# Chevron angle from faceted three-dimensional islands

## Problem

A (001) substrate carries islands of a cubic oxide whose cube axes are parallel to those of the substrate. Each island is a square pyramid bounded by its base and by the four facets $(101)$, $(\bar101)$, $(011)$ and $(0\bar11)$. The oxide is a model system with an assumed lattice constant $a_0$ = 0.42 nm and an assumed base half-width $w$ = 10 nm.

Electrons of kinetic energy $E$ = 20 keV arrive along the azimuth $[010]$, at the glancing angle $\theta$ that satisfies the Bragg condition for the 002 reflection. They pass through the islands and form a transmission spot on a flat screen, which stands perpendicular to $[010]$ at a distance $L$ = 300 mm.

1. Find the inclination $b$ of the facets and the height of an island.
2. Derive the directions of the streaks through the spot and the full chevron angle between the inclined streaks.
3. Check that the inclined streaks are excited out to a distance $t_0$ = 3 nm⁻¹ from the reciprocal-lattice point, and find what the other faces contribute.
4. Find the position of the spot and the chevron angle on the screen.
5. A second set of islands of the same oxide has facets $(10l)$ and $(\bar10l)$. In a made-up reading with the same beam and screen, the arms pass through points 0.6 mm to either side of the spot and 1.2 mm above it. Find $l$.

**Premises.** The scattering is kinematic: each electron scatters once and elastically, without absorption or refraction, and is observed in the far field. The potential of an island is that of the infinite, unstrained crystal, cut off at the island's surface. The islands are identical and add in intensity, and the amplitude from the substrate is left out. The 002 Fourier coefficient of the potential is taken to be nonzero, and near the 002 spot this one term of the Fourier series is kept.

**Conventions.** The axes $x$, $y$, $z$ lie along $[100]$, $[010]$, $[001]$, with the origin at the centre of the island's base. Wave vectors have the modulus $k=2\pi/\lambda$, where $\lambda$ is the electron wavelength.

## Solution

### Step 1. The facets

> **Predict.** Which two of the four facets contain the beam azimuth, and how steep are they?

In a cubic crystal the normal of a plane is parallel to the direction with the same indices. The unit normals of $(101)$ and $(\bar101)$ are therefore

$$\mathbf n_\pm=\frac{(\pm1,0,1)}{\sqrt2}.$$

Both satisfy $\mathbf n_\pm\cdot\hat{\mathbf y}=0$, so these two side facets contain $[010]$. The angle between two planes is the angle between their normals, which gives

$$\cos b=\mathbf n_\pm\cdot\hat{\mathbf z}=\frac1{\sqrt2},$$

or $b$ = 45.0°.

For a general inclination, write $s=\tan b$ and $\mathbf n_\pm=(\pm\sin b,0,\cos b)$. The pyramid has the height $h=ws$ and occupies the region

$$0\le z\le h,\qquad |x|\le\frac{h-z}{s},\qquad |y|\le\frac{h-z}{s}.$$

Each facet is a triangle of base $2w$ and slant height $h/\sin b$, so its area is $A=wh/\sin b$. Here $h$ = 10 nm and $A$ = 141 nm².

### Step 2. The amplitude of one island

> **Predict.** An infinite crystal scatters at its reciprocal-lattice points. What replaces each point when the crystal is cut to a pyramid?

Inside the island the potential is $\sum_{\mathbf G}V_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf r}$, where $\mathbf G$ runs over the reciprocal lattice. The kinematic amplitude is proportional to the Fourier transform of the potential at the scattering vector $\mathbf K=\mathbf k_f-\mathbf k_i$, the difference of the outgoing and incoming wave vectors. The term belonging to one $\mathbf G$ contributes $V_{\mathbf G}S(\mathbf q)$, with

$$S(\mathbf q)=\int_{\text{island}}e^{-i\mathbf q\cdot\mathbf r}\,d^3r,\qquad \mathbf q=\mathbf K-\mathbf G .$$

Each point is thus replaced by a copy of the shape amplitude $S$, which has the unit of a volume. The intensity near the spot is proportional to $|S|^2$.

Cut the pyramid into horizontal slices. At the depth $u=h-z$ below the apex, the slice is a square of half-width $u/s$. The integral over $y$ gives

$$\ell(u)=\frac{2\sin(q_yu/s)}{q_y},$$

which tends to the path length $2u/s$ through the slice as $q_y\to0$. The integral over $x$ gives

$$\frac{2\sin(q_xu/s)}{q_x}=\frac{e^{iq_xu/s}-e^{-iq_xu/s}}{iq_x},$$

with one exponential from each side facet. The remaining phase is $e^{-iq_zz}=e^{-iq_zh}e^{iq_zu}$. Collecting the factors,

$$S=\frac{e^{-iq_zh}}{iq_x}\,\bigl[F(p_+)-F(p_-)\bigr],\tag{1}$$

where

$$F(p)=\int_0^h\ell(u)\,e^{ipu}\,du,\qquad p_\pm=q_z\pm\frac{q_x}{s}.$$

### Step 3. Where the slices add in phase

> **Predict.** For which value of $p$ is $|F(p)|$ largest? Which directions in the $(q_x,q_z)$ plane does that select?

Suppose that $|q_y|w\le\pi$. Since $u/s\le w$, the weight $\ell(u)$ is then nowhere negative. By the triangle inequality, $|F|$ is largest when all slices have the same phase, that is, at $p=0$. The peak value is

$$F(0)=\frac{2s\,(1-\cos q_yw)}{q_y^2}=wh\,\eta,\qquad \eta=\left[\frac{\sin(q_yw/2)}{q_yw/2}\right]^2.\tag{2}$$

Away from the peak, integration by parts with $\ell(0)=0$ gives

$$F(p)=\frac{1}{ip}\left[\ell(h)\,e^{iph}-\int_0^h\ell'(u)\,e^{ipu}\,du\right].$$

Because $|\ell'|\le2/s$, each term in the bracket has a modulus of at most $2h/s=2w$. Hence

$$|F(p)|\le\frac{4w}{|p|}.\tag{3}$$

Now put $q_x=t\sin\varphi$ and $q_z=t\cos\varphi$. The angle $\varphi$ is measured from the surface normal, and $t$ is a signed distance from the reciprocal-lattice point. Then

$$p_\pm=t\,\frac{\sin(b\pm\varphi)}{\sin b}.$$

The argument $p_-$ vanishes along the whole line $\varphi=+b$, and $p_+$ vanishes along $\varphi=-b$. These lines are parallel to $\mathbf n_+$ and $\mathbf n_-$: each side facet carries a reciprocal rod along its own normal.

> **Predict.** How fast does the intensity fall along a rod, and how fast in a neighbouring direction?

On a rod, equation (2) gives the in-phase term of (1) the modulus

$$\frac{wh\,\eta}{|t|\sin b}=\frac{A\,\eta}{|t|}.$$

The other term has the argument $p=2t\cos b$. By (3), its ratio to the in-phase term is at most $2/(\eta|t|h\cos b)$. At $t=t_0$ and $q_y=0$, where $\eta=1$, the in-phase term is $A/t_0$ = 47.1 nm³ and the ratio is at most 0.094.

In the plane $q_y=0$, the intensity along a rod therefore falls as $A^2/t^2$ once $|t|h\cos b\gg1$. Along a line through the origin with $q_x\ne0$ that is not a rod, both terms obey (3), and the intensity falls at least as fast as $1/t^4$. The rods stand out as streaks at $+b$ and $-b$ from the surface normal.

The definition of $S$ gives $S(-\mathbf q)=S(\mathbf q)^*$, so each streak extends equally to both sides of the reciprocal-lattice point. The two streaks form a cross, whose upper and lower halves are each a chevron with the full angle

$$\boxed{\;2b=2\arccos(\mathbf n_\pm\cdot\hat{\mathbf z})\;}\tag{4}$$

For the $(101)$ and $(\bar101)$ facets, **$2b$ = 90.0°**. Equation (4) contains neither the island size nor the lattice constant nor the electron energy.

The full amplitude provides a check. For $q_y=0$ the integral $F$ is

$$F(p)=\frac{2}{sp^2}\Bigl[(1-iph)\,e^{iph}-1\Bigr].$$

Insert this in (1) and maximise $|S|^2$ numerically over $\varphi$ near the rod. The maximum lies at 44.54° for $t=t_0$ and at 45.00° for $t=10\,t_0$, closer to $b$ at the larger distance.

How sharply does a streak single out the facet normal? The plot shows the full intensity $|S|^2$ at $q_y=0$, divided by $A^2/t^2$, against $\varphi$ at the distances $t_0$ = 3 nm⁻¹ and $2t_0$, for $w$ = 10 nm and $b$ = 45.0°. Both curves peak close to $\varphi=b$ at a height near 1, and the peak is about half as wide at twice the distance, so the outer part of a streak marks the normal more sharply.

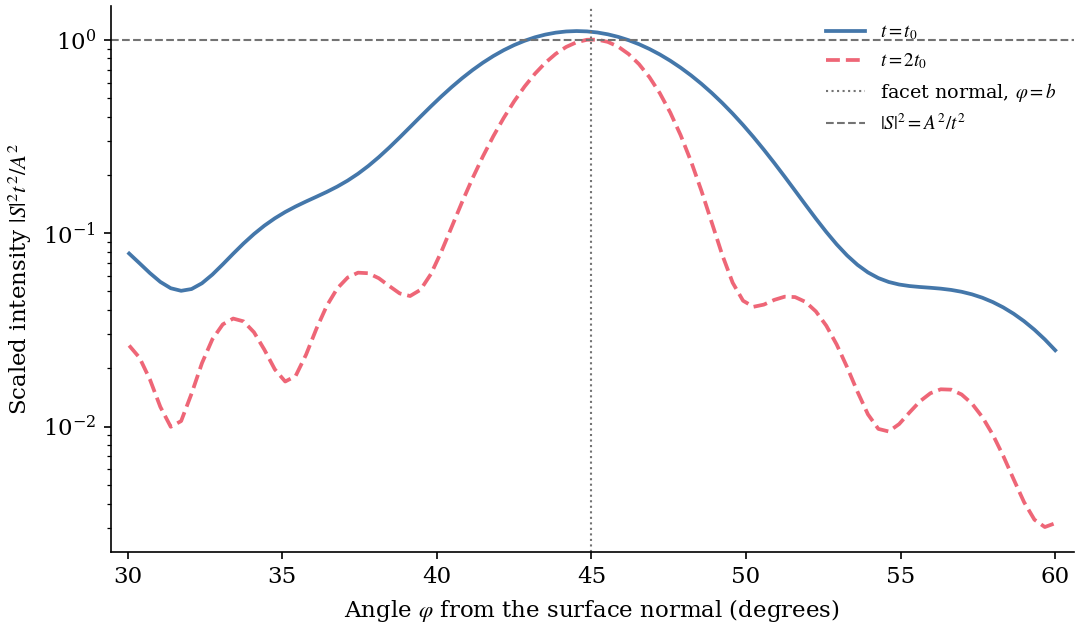

### Step 4. The Ewald sphere

> **Predict.** Elastic scattering fixes $q_y$ once $q_x$ and $q_z$ are chosen. Does it keep $|q_y|w$ below $\pi$, as Step 3 requires?

The relativistic relation between kinetic energy and momentum gives

$$k=\frac{\sqrt{E\,(E+2m_ec^2)}}{\hbar c}.$$

With $m_ec^2$ = 511.0 keV and $\hbar c$ = 0.1973 keV nm, this is $k$ = 731.6 nm⁻¹, or $\lambda$ = 0.00859 nm.

The 002 vector points along $z$ and has the length $G=4\pi/a_0$ = 29.92 nm⁻¹. At the Bragg condition the incoming wave vector and the outgoing wave vector at the centre of the spot are

$$\mathbf k_i=k\,(0,\cos\theta,-\sin\theta),\qquad \mathbf k_0=k\,(0,\cos\theta,\sin\theta).$$

Their difference equals $\mathbf G$ when $\sin\theta=G/2k$, so $\theta$ = 1.17°.

A neighbouring ray has $\mathbf k_f=\mathbf k_0+\mathbf q$, and it lies on the Ewald sphere when $|\mathbf k_f|=k$. Solving this condition for $q_y$ at $\varphi=\pm b$ gives

$$q_y=\sqrt{k^2\cos^2\theta-2kt\sin\theta\cos b-t^2}-k\cos\theta.\tag{5}$$

On the interval $|t|\le t_0$, the modulus of $q_y$ is largest at $t=+t_0$. There $q_y$ = −0.0495 nm⁻¹, so $|q_y|w$ = 0.495, which is less than $\pi$. The condition of Step 3 holds on both halves of the cross, and the factor $\eta$ in (2) is at least 0.980 along them.

### Step 5. The other faces

> **Predict.** The facets $(011)$ and $(0\bar11)$ are as steep as the side facets. Do they add a second chevron? Does the base add anything?

Exchanging $x$ and $y$ in Step 3 shows that these two facets carry rods along $(0,\pm\sin b,\cos b)$. The tangent plane of the Ewald sphere at the spot is perpendicular to $\mathbf k_0$. A rod with unit direction $\mathbf n$ therefore meets that plane at an angle $\psi$ given by

$$\sin\psi=\frac{|\mathbf n\cdot\mathbf k_0|}{k}.$$

For the side facets, $\sin\psi=\sin\theta\cos b$ and $\psi$ = 0.83°. Their rods run close to the sphere because these facets contain the beam azimuth.

For $(011)$ and $(0\bar11)$, $\psi=b\pm\theta$, which gives 46.2° and 43.8°. These rods pierce the sphere at the spot. They also have $q_x=0$, so their projections along the beam are vertical and they add no inclined arms.

The base is a fifth flat face. For $q_x=q_y=0$, each slice contributes its area $4(h-z)^2/s^2$, and repeated integration by parts gives

$$S(0,0,q_z)=\frac{4w^2}{iq_z}+\frac{8w}{s\,q_z^2}+\frac{8i\,(1-e^{-iq_zh})}{s^2q_z^3}.$$

The modulus of the leading term is again an area divided by a distance, here with the base area $4w^2$. The base thus carries a rod along $[001]$, for which $\psi=\theta$. In this model it produces a vertical streak that bisects the chevron.

### Step 6. The pattern on the screen

> **Predict.** The screen shows directions of $\mathbf k_f$. Is the magnification the same horizontally and vertically?

Let $X$ be the horizontal coordinate on the screen, measured from the plane of incidence, and $Z$ the height above the substrate plane. A ray along $\mathbf k_f$ arrives at

$$X=L\,\frac{q_x}{k\cos\theta+q_y},\qquad Z=L\,\frac{k\sin\theta+q_z}{k\cos\theta+q_y}.\tag{6}$$

The centre of the spot is at $X=0$ and $Z_0=L\tan\theta$ = 6.14 mm. With $q_y$ from (5), the points $t=t_0$ of the two upper arms lie at $X$ = ±0.870 mm and $Z-Z_0$ = 0.871 mm.

To first order in $\mathbf q$, the elastic condition reads $\mathbf k_0\cdot\mathbf q=0$, or $q_y=-q_z\tan\theta$. To the same order, (6) becomes

$$X=\frac{L\,q_x}{k\cos\theta},\qquad Z-Z_0=\frac{L\,q_z}{k\cos^3\theta}.$$

The vertical magnification exceeds the horizontal one by the factor $1/\cos^2\theta$. Since $q_x/q_z=\pm\tan b$ on the rods, the arms leave the spot at angles $\pm b_s$ from the vertical, where

$$\tan b_s=\cos^2\theta\,\tan b.\tag{7}$$

The chevron angle on the screen is **$2b_s$ = 89.98°**, smaller than $2b$ by 0.024°. As $\theta\to0$, equation (7) gives $2b_s\to2b$.

### Step 7. From a chevron to a facet

> **Predict.** The arms of the second set of islands lie closer to the vertical. Are its facets steeper or shallower than $(101)$?

The arms follow the facet normals, so arms closer to the vertical belong to shallower facets. The normal of $(10l)$ is $(1,0,l)/\sqrt{1+l^2}$, which gives $\cos b=l/\sqrt{1+l^2}$ and $\tan b=1/l$.

Treat the reading with the first-order mapping of Step 6. Then $\tan b_s$ = (0.6 mm)/(1.2 mm) = 0.500, and (7) gives

$$l=\frac{\cos^2\theta}{\tan b_s}.$$

The value is 2.00, so the facets are $(102)$ and $(\bar102)$. They are inclined by 26.6° to the substrate, and by (4) their full chevron angle is 53.1°.